\section*{Feeding length before a shrinkage cavity opens in a solder fillet}

\textbf{Student.} A solder fillet freezes with a pool of liquid next to the dendrites. If the solid takes less room than the liquid, more liquid can flow in from the pool. Why should a cavity open at all?

\textbf{Lecturer.} Because that liquid has to pass between the dendrites, and viscous flow there needs a pressure drop. The liquid deep in the network then lies below the pressure of the surrounding gas, and the menisci in the openings of the surface have to carry the difference. We will calculate the pressure drop and the largest difference that a meniscus can carry. The length of network at which the two are equal is the feeding length.

\subsection*{Premises}

\textbf{Student.} A fillet has a complicated shape. What geometry does that length belong to?

\textbf{Lecturer.} To a strip of uniform cross-section whose side surface is open to the gas. The coordinate $x$ runs along the strip from the cold end to the hot end. The last liquid freezes at a plane $x=vt$, the terminal front, which advances at a constant speed $v>0$. Put $\xi=x-vt$, and let $g$ be the volume fraction of liquid. For $\xi<0$ the strip is solid and $g=0$. For $0<\xi<L$ it is a mushy zone, a network of dendrites with connected liquid between them. For $\xi>L$ lies the pool, where $g=1$. The liquid fraction just ahead of the terminal front is $g_e>0$. The premises are these.

\begin{enumerate}
\item The state is steady in the frame of the front: averages over the cross-section are functions of $\xi$, and the liquid pressure $p$ is uniform over each cross-section.
\item The solid is rigid and at rest. The liquid has a constant density $\rho_l$, and all solid phases have the same constant density $\rho_s>\rho_l$.
\item Until a cavity opens, liquid fills all the space not taken by solid. No bubble nucleates inside, no liquid crosses the side surface, and the volume displaced by sagging menisci is left out of the mass balance.
\item The flow in the mushy zone obeys Darcy's law, with constant viscosity $\mu$ and local permeability $K(\xi)$. Inertia and gravity are omitted.
\item The pool has a flat free surface and is at the pressure $p_a$ of the ambient gas.
\item The side surface has one wide throat, a short cylindrical opening of radius $r$ with a sharp rim, connected to the liquid behind it. It is fixed in the solid, keeps its radius until the terminal front arrives, and does not alter $K$. The other surface pores are narrow enough to stay filled.
\item The liquid has a constant surface tension $\gamma$ and wets the solid. The contact angle $\theta$, measured through the liquid, obeys Young's equation without hysteresis, and $0\le\theta<\pi/2$. The meniscus takes its equilibrium shape whenever one exists.
\end{enumerate}

We say that a cavity opens when gas drains the throat. The shrinkage is defined relative to the liquid density,
\begin{equation}
b=\frac{\rho_s}{\rho_l}-1>0 .
\label{eq:b}
\end{equation}

\subsection*{The flow that shrinkage demands}

\textbf{Student.} The front moves towards the pool. I would expect it to push the liquid ahead of it, in the same direction.

\textbf{Lecturer.} Mass conservation fixes the direction. Let $u$ be the mean velocity of the liquid within the pores, measured relative to the solid and positive towards the pool. In the frame of the front the solid moves at $-v$ and the liquid at $u-v$. The mass flux per unit of total cross-section is therefore
\begin{equation}
J=-\rho_s(1-g)\,v+\rho_l\,g\,(u-v).
\label{eq:J}
\end{equation}
By premises 1 and 3, the mass between any two planes of fixed $\xi$ is constant and none leaves through the side. So $J$ is the same at every $\xi$, also across a jump of $g$. Behind the terminal front $g=0$, which gives $J=-\rho_s v$. Insert this in \eqref{eq:J} and cancel $-\rho_s v$ on both sides:
\begin{equation}
\rho_l\,g\,(u-v)=-\rho_s\,g\,v .
\label{eq:liqflux}
\end{equation}
Wherever there is liquid we may divide by $\rho_l g$ and use \eqref{eq:b}. Then $u-v=-(1+b)v$, and
\begin{equation}
u=-bv,\qquad q=g\,u=-b\,v\,g .
\label{eq:q}
\end{equation}
Here $q$ is the volume flux of liquid per unit of total cross-section. The minus sign says that the liquid runs from the pool towards the terminal front.

\textbf{Student.} I distrust that factor $g$. In unit time the solid part of the strip grows by a length $v$, and each unit volume of solid needs an extra volume $b$ of liquid. The flux should have the magnitude $bv$.

\textbf{Lecturer.} It has that magnitude in the pool, where $g=1$. But part of the supply is used up on the way, because the dendrites thicken throughout the zone. Count the demand directly. A unit volume of new solid contains the mass of a volume $1+b$ of liquid and finds a unit volume in place, so it imports $b$. The terminal front freezes a volume $vg_e$ per unit area and time. Within the zone, the liquid fraction at fixed $x$ changes at the rate $-v\,dg/d\xi$, so solid forms at the rate $v\,dg/d\xi$ per unit volume. A plane at $\xi$ has to pass the demand of everything on its cold side:
\begin{equation}
|q(\xi)|=b\,v\,g_e+\int_0^{\xi} b\,v\,\frac{dg}{d\xi'}\,d\xi'=b\,v\,g(\xi).
\label{eq:demand}
\end{equation}
This agrees with \eqref{eq:q}. The remainder, $bv(1-g)$, has been consumed on the hot side of the plane and never crosses it.

\subsection*{The pressure that the flow costs}

\textbf{Student.} Then which velocity goes into Darcy's law, $u$ or $q$?

\textbf{Lecturer.} We define the permeability with the flux per total area, so it is $q$:
\begin{equation}
q=-\frac{K}{\mu}\,\frac{dp}{d\xi}
\qquad\Longrightarrow\qquad
\frac{dp}{d\xi}=\mu\,b\,v\,\frac{g}{K}.
\label{eq:darcy}
\end{equation}
The pressure rises towards the pool, where it equals $p_a$ by premise 5. Define the suction $s=p_a-p$ and integrate \eqref{eq:darcy} from $\xi$ to $L$:
\begin{equation}
s(\xi)=\mu\,b\,v\int_{\xi}^{L}\frac{g}{K}\,d\xi' .
\label{eq:s}
\end{equation}
The integrand is positive, so the suction grows monotonically from zero at the pool to its largest value $s_0$ at the terminal front. That value is
\begin{equation}
s_0=\frac{\mu\,b\,v\,L}{K_{\mathrm{eff}}},
\qquad
\frac{1}{K_{\mathrm{eff}}}=\frac{1}{L}\int_0^L\frac{g}{K}\,d\xi .
\label{eq:s0}
\end{equation}
The second equation defines the effective permeability for feeding. If $g$ and $K$ are uniform through the zone, with a jump to $g=1$ at the pool, then $K_{\mathrm{eff}}=K/g$ and
\begin{equation}
s_0=\frac{\mu\,b\,v\,g\,L}{K}.
\label{eq:s0uniform}
\end{equation}

\subsection*{The suction that a throat can hold}

\textbf{Student.} The throat is open to the gas. As soon as the liquid is below ambient pressure, the gas should walk in, however small the suction is.

\textbf{Lecturer.} To do so it has to create surface. At zero suction the meniscus lies flat across the rim. Under suction it stays attached to the rim and sags into a spherical cap, the axisymmetric shape of constant curvature that the Young--Laplace law requires without gravity. A cap of depth $h$ on a rim of radius $r$ belongs to a sphere of radius $a$ with $a^2=r^2+(a-h)^2$, that is, $a=(r^2+h^2)/(2h)$. Its area and volume are
\begin{equation}
\begin{aligned}
S&=2\pi a h=\pi\,(r^2+h^2),\\
V&=\int_0^h\pi\,(2az-z^2)\,dz=\frac{\pi h}{6}\,(3r^2+h^2).
\end{aligned}
\label{eq:cap}
\end{equation}
In equilibrium the work $s\,dV$ of the pressure difference equals the surface energy $\gamma\,dS$ gained in a small change of $h$. With $dS/dh=2\pi h$ and $dV/dh=\pi(r^2+h^2)/2$,
\begin{equation}
s=\frac{4\gamma h}{r^2+h^2}=\frac{2\gamma}{a}=\frac{2\gamma\cos\psi}{r}.
\label{eq:laplace}
\end{equation}
Here $\psi$ is the angle between the meniscus and the wall of the throat, measured through the liquid, for which $\cos\psi=r/a$. As $h$ grows from $0$ to $r$, the angle falls from $\pi/2$ to $0$ and the suction carried rises from $0$ to $2\gamma/r$. A small suction thus makes a shallow dimple, and the throat remains full.

\textbf{Student.} That maximum is $2\gamma/r$ whatever the solid is. Where has the contact angle gone?

\textbf{Lecturer.} The contact line can leave the rim before the cap is a hemisphere. Move the meniscus a distance $dz$ into the throat without changing its shape. An area $2\pi r\,dz$ of wall changes from wetted to dry. If $\gamma_{sg}$ and $\gamma_{sl}$ are the energies per area of the solid against gas and against liquid, Young's equation reads $\gamma_{sg}-\gamma_{sl}=\gamma\cos\theta$. The pressure difference does the work $s\,\pi r^2dz$. The surface energy gained minus that work is
\begin{equation}
dW=\left(2\pi r\,\gamma\cos\theta-\pi r^2 s\right)dz .
\label{eq:work}
\end{equation}
While $dW>0$ the contact line stays at the rim. The sign changes at the capillary entry pressure
\begin{equation}
p_c=\frac{2\gamma\cos\theta}{r},
\label{eq:pc}
\end{equation}
which by \eqref{eq:laplace} is the suction at which $\psi$ has fallen to $\theta$. For $s>p_c$ every further step $dz$ lowers the energy, so the meniscus runs through the throat and drains it. For complete wetting, $\theta=0$, this threshold coincides with your maximum $2\gamma/r$.

\subsection*{The feeding length}

\textbf{Student.} The suction depends on position, and the throat can be anywhere. Which suction do I compare with $p_c$?

\textbf{Lecturer.} The throat is fixed in the solid while the zone sweeps over it. Its coordinate $\xi$ falls from $L$ to $0$, so it experiences in turn every suction from zero to $s_0$. It is drained before the terminal front arrives if $s_0>p_c$, and it freezes full if $s_0<p_c$.

To turn this into a length, compare zones of different $L$ at the same speed $v$, with $g$ and $K$ the same functions of $\xi/L$. The average in \eqref{eq:s0} is then independent of $L$. Setting $s_0=p_c$ gives the result: the throat is drained when
\begin{equation}
L>L_c=\frac{2\gamma\cos\theta\;K_{\mathrm{eff}}}{r\,\mu\,b\,v}.
\label{eq:Lc}
\end{equation}
For a uniform and completely wetted network this becomes
\begin{equation}
L_c=\frac{2\gamma K}{g\,r\,\mu\,b\,v}.
\label{eq:Lcuniform}
\end{equation}
These equations hold under premises 1 to 7. They describe the onset of a cavity, since premise 3 applies up to the moment when gas enters.

\textbf{Student.} The ambient pressure is missing. Surely I could push more liquid into the network by freezing the joint under a higher gas pressure.

\textbf{Lecturer.} The gas presses on the pool and on the meniscus alike. Raising $p_a$ raises the liquid pressure everywhere by the same amount and leaves the suction \eqref{eq:s} unchanged. 

\textbf{Student.} I also object to the $r$ in the denominator. Wide channels carry liquid more easily, so a wider throat ought to lengthen the feeding distance.

\textbf{Lecturer.} The supply runs through the interior of the network, and the ease of that flow is contained in $K_{\mathrm{eff}}$. The throat is the place where the gas enters, and by premise 6 it supplies nothing. Widening it lowers $p_c$ and leaves $s_0$ as it was. If instead you enlarge the entire structure, throat included, by a factor $f$, the permeability, which is an area, grows by $f^2$ while $r$ grows by $f$. Then \eqref{eq:Lc} gives a feeding length larger by $f$, as you expected.

\subsection*{A zone with a freezing range}

\textbf{Student.} An alloy that freezes over a range of temperature does not have a uniform $g$. Without the profile, $K_{\mathrm{eff}}$ is just a name for an integral.

\textbf{Lecturer.} Then we derive a profile from three further premises.

\begin{enumerate}
\setcounter{enumi}{7}
\item The temperature is prescribed as $T=T_e+G\xi$, with a constant gradient $G>0$. The remaining liquid freezes as a eutectic at $T_e$.
\item There is one solute, of mass fraction $C$ in the liquid and $C_0$ in the pool. The dendrites take up none of it, and it does not diffuse along $x$. The liquid in the zone lies on a straight liquidus $T=T_m-mC$, where $T_m$ is the melting point of the pure solvent and $m>0$. The eutectic liquid has $C=C_e>C_0$.
\item The permeability has the Kozeny--Carman form, with a constant length $d$ that measures the fineness of the dendrites and a constant number $c_K$:
\begin{equation}
K=\frac{d^2}{c_K}\,\frac{g^3}{(1-g)^2}.
\label{eq:KC}
\end{equation}
\end{enumerate}

The zone ends where $C=C_0$. Its freezing range and its length are therefore
\begin{equation}
\Delta T=m\,(C_e-C_0),\qquad L=\frac{\Delta T}{G},
\label{eq:range}
\end{equation}
and the concentration falls linearly across it, $C=C_e-(C_e-C_0)\,\xi/L$.

\textbf{Student.} But the feeding flow carries solute. You cannot use a balance written for liquid at rest.

\textbf{Lecturer.} We use the balance with the flow in it. All the solute in the zone is in the liquid, so its flux in the frame of the front is $C$ times the mass flux of liquid. By \eqref{eq:liqflux} that product is $-\rho_s v\,gC$. In the steady state it is independent of $\xi$, and at the pool $g=1$ and $C=C_0$. Hence
\begin{equation}
g\,C=C_0,\qquad g_e=\frac{C_0}{C_e}.
\label{eq:gC}
\end{equation}
Now $(1-g)/g=(C-C_0)/C_0$, and the linear profile of $C$ gives
\begin{equation}
\frac{1-g}{g}=A\left(1-\frac{\xi}{L}\right),\qquad A=\frac{1-g_e}{g_e}.
\label{eq:profile}
\end{equation}
The integrand of \eqref{eq:s} follows from \eqref{eq:KC}:
\begin{equation}
\frac{g}{K}=\frac{c_K}{d^2}\left(\frac{1-g}{g}\right)^2=\frac{c_KA^2}{d^2}\left(1-\frac{\xi}{L}\right)^2 .
\label{eq:integrand}
\end{equation}
It goes to zero at the pool, so the divergence of $K$ at $g=1$ does not enter the integral. The integral of $(1-\xi'/L)^2$ from $\xi$ to $L$ is $(L/3)(1-\xi/L)^3$, and therefore
\begin{equation}
s(\xi)=s_0\left(1-\frac{\xi}{L}\right)^3,\qquad s_0=\frac{\mu\,b\,v\,L\,c_KA^2}{3d^2}.
\label{eq:cubic}
\end{equation}
At the middle of the zone the suction is $s_0/8$, so the colder half accounts for $7/8$ of the pressure drop. Comparison with \eqref{eq:s0} gives
\begin{equation}
K_{\mathrm{eff}}=\frac{3d^2}{c_KA^2}=\frac{3K_e}{g_e},
\label{eq:Keff}
\end{equation}
where $K_e$ is the permeability \eqref{eq:KC} at $g=g_e$. The feeding length \eqref{eq:Lc} becomes
\begin{equation}
L_c=\frac{6\gamma\cos\theta\;d^2}{c_K\,r\,\mu\,b\,v}\left(\frac{g_e}{1-g_e}\right)^2 .
\label{eq:Lcfinal}
\end{equation}
This is three times the feeding length of a uniform zone with the liquid fraction $g_e$. When $L>L_c$, we have $p_c/s_0=L_c/L$, and \eqref{eq:cubic} shows that the throat gives way while the terminal front is still a distance
\begin{equation}
\xi_*=L\left[1-\left(\frac{L_c}{L}\right)^{1/3}\right]
\label{eq:xistar}
\end{equation}
away from it.

\textbf{Student.} The freezing range does not appear in \eqref{eq:Lcfinal}. Why should a wide range favour cavities?

\textbf{Lecturer.} It sets the length $L$ that has to be fed, through \eqref{eq:range}. On a given phase diagram it is also tied to $g_e$, because \eqref{eq:range} and \eqref{eq:gC} give $\Delta T=mC_e(1-g_e)$. Lowering the solute content $C_0$ widens the range and reduces $g_e$ together. At fixed $G$, $v$ and $d$, the zone gets longer while the feeding length gets shorter.

The speed and the length can both be expressed through the thermal conditions. By premise 8 a fixed point cools at the rate $R=Gv$, so $vL=R\,\Delta T/G^2$. The condition $s_0>p_c$ then reads
\begin{equation}
\frac{G}{\sqrt{R}}<\left(\frac{r\,\mu\,b\,\Delta T}{2\gamma\cos\theta\;K_{\mathrm{eff}}}\right)^{1/2}.
\label{eq:thermal}
\end{equation}
For a fixed structure, a shallow gradient and fast cooling both favour drainage.

\subsection*{Numerical illustration}

\textbf{Student.} Can this length be as short as a solder joint? Try a large fillet with a wide freezing range.

\textbf{Lecturer.} We take a model solder with one solute and very little eutectic, in a fillet long enough to hold the zone and the pool. Every material and structural parameter is assumed, so the results belong to the model.

For the melt we assume $\mu=0.002\ \mathrm{Pa\,s}$, $\gamma=0.5\ \mathrm{N/m}$, $b=0.03$ and complete wetting, $\theta=0$. For the zone we assume $\Delta T=10\ \mathrm{K}$, $g_e=0.05$, $d=10\ \mu\mathrm{m}$ and $c_K=180$. For the throat we assume $r=20\ \mu\mathrm{m}$, larger than $d$, to represent a gap between two dendritic grains. The fillet cools at $R=3\ \mathrm{K/s}$ in a gradient $G=2.5\ \mathrm{K/mm}$, under gas at $p_a=100\ \mathrm{kPa}$.

The front then moves at $v=R/G=1.20\ \mathrm{mm/s}$, and the zone has the length $L=4\ \mathrm{mm}$. By \eqref{eq:q} the liquid runs towards the front at $bv=36\ \mu\mathrm{m/s}$. Equations \eqref{eq:KC} and \eqref{eq:Keff} give $K_e=76.9\ \mathrm{nm^2}$ and $K_{\mathrm{eff}}=0.00462\ \mu\mathrm{m}^2$. Feeding the terminal front takes a suction $s_0=62.4\ \mathrm{kPa}$, while the throat holds $p_c=50\ \mathrm{kPa}$. The feeding length \eqref{eq:Lcfinal} is
\begin{equation}
L_c=3.21\ \mathrm{mm}<L .
\label{eq:number}
\end{equation}
The throat is drained, and by \eqref{eq:xistar} this happens when the terminal front is $\xi_*=0.284\ \mathrm{mm}$ away. Up to that moment the lowest absolute pressure in the liquid is $p_a-s_0=37.6\ \mathrm{kPa}$, so the cavity opens without the liquid being under tension.

\textbf{Student.} That verdict rests on a wide throat and on very little eutectic liquid. How far would the inputs have to move to reverse it?

\textbf{Lecturer.} Change one input at a time, keep the others, $\Delta T$ included, and solve $L_c=L$. Since $L_c$ is proportional to $1/r$, a throat with a radius below $16.0\ \mu\mathrm{m}$ stays filled; this is also the bound that premise 6 places on the other surface pores. Since $L_c$ is proportional to $1/A^2$, the wide throat stays filled if $g_e$ exceeds $0.0555$, and an assumed $g_e=0.3$ raises the feeding length to $213\ \mathrm{mm}$, more than ten times the length of the zone. With the structure left as first assumed, \eqref{eq:thermal} shows that the model fillet is fed to the end if the gradient is raised above $2.79\ \mathrm{K/mm}$ at the same cooling rate, or if the cooling rate is lowered below $2.40\ \mathrm{K/s}$ at the same gradient.

The figure compares the suction \eqref{eq:cubic} along the zone with the $p_c=50\ \mathrm{kPa}$ that the throat can hold, for two gradients at the same structure and the same cooling rate $R=3\ \mathrm{K/s}$. As the zone sweeps past, the throat follows a curve from right to left, and at $G=2.5\ \mathrm{K/mm}$ it meets $p_c$ at $\xi_*=0.284\ \mathrm{mm}$, on the steep rise near the terminal front. At the limiting gradient of $2.79\ \mathrm{K/mm}$ the zone is shorter and the front slower, and the suction reaches $p_c$ only at $\xi=0$.

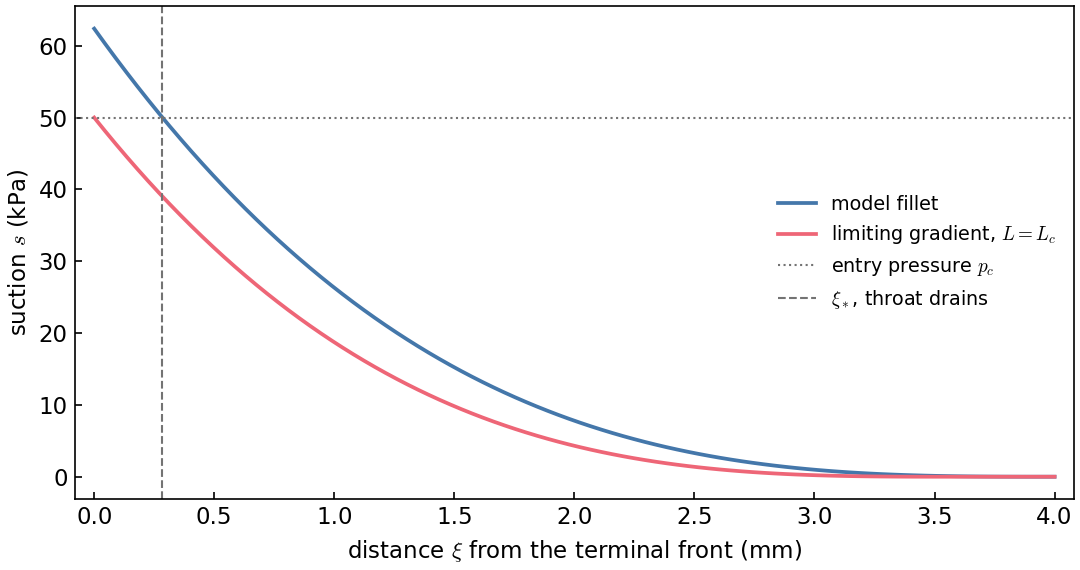

